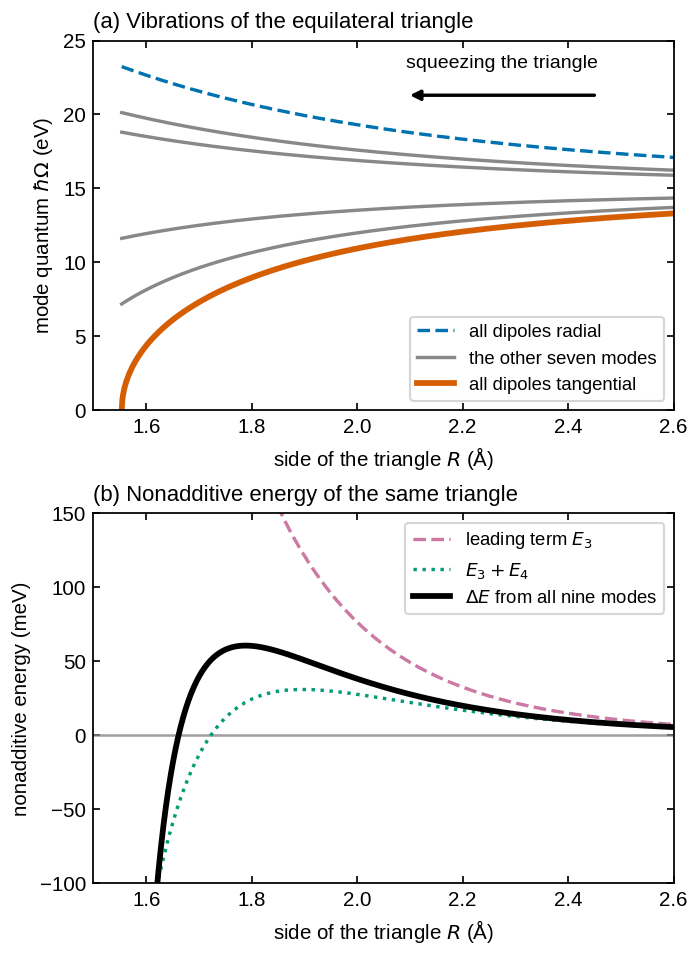

# A mode on its way to zero

Three identical oscillators, coupled as point dipoles, sit at the corners of a triangle. Alone, each has a quantum of 15 eV. Follow the orange mode in (a) as the triangle is squeezed. The nonadditive energy $\Delta E$ in (b) is the triangle's interaction energy minus its three pair energies, and its force along $R$ is $-d\Delta E/dR$.

When this force turns from outward to inward, what fraction of an isolated oscillator's stiffness (∝ $\Omega^2$) does the orange mode retain?

- **A.** 0.6
- **B.** 0.35
- **C.** 0.2
- **D.** 0

## Answer: B

The force reverses where the black curve has zero slope, at its maximum. Carried up to (a), that side meets the orange curve near 9 eV, and $(9/15)^2 = 0.36$. The mode is still firmly bound.

- **A** is the ratio of the quanta, $9/15$, left unsquared.
- **C** belongs to the side where the black curve crosses zero. There $\Delta E$ changes sign, but the force is already inward.
- **D** belongs to the orange curve's left end, where the triangle ceases to be bound, well after the reversal.

Real atoms' charge clouds would overlap at such distances, so this reversal belongs to the model.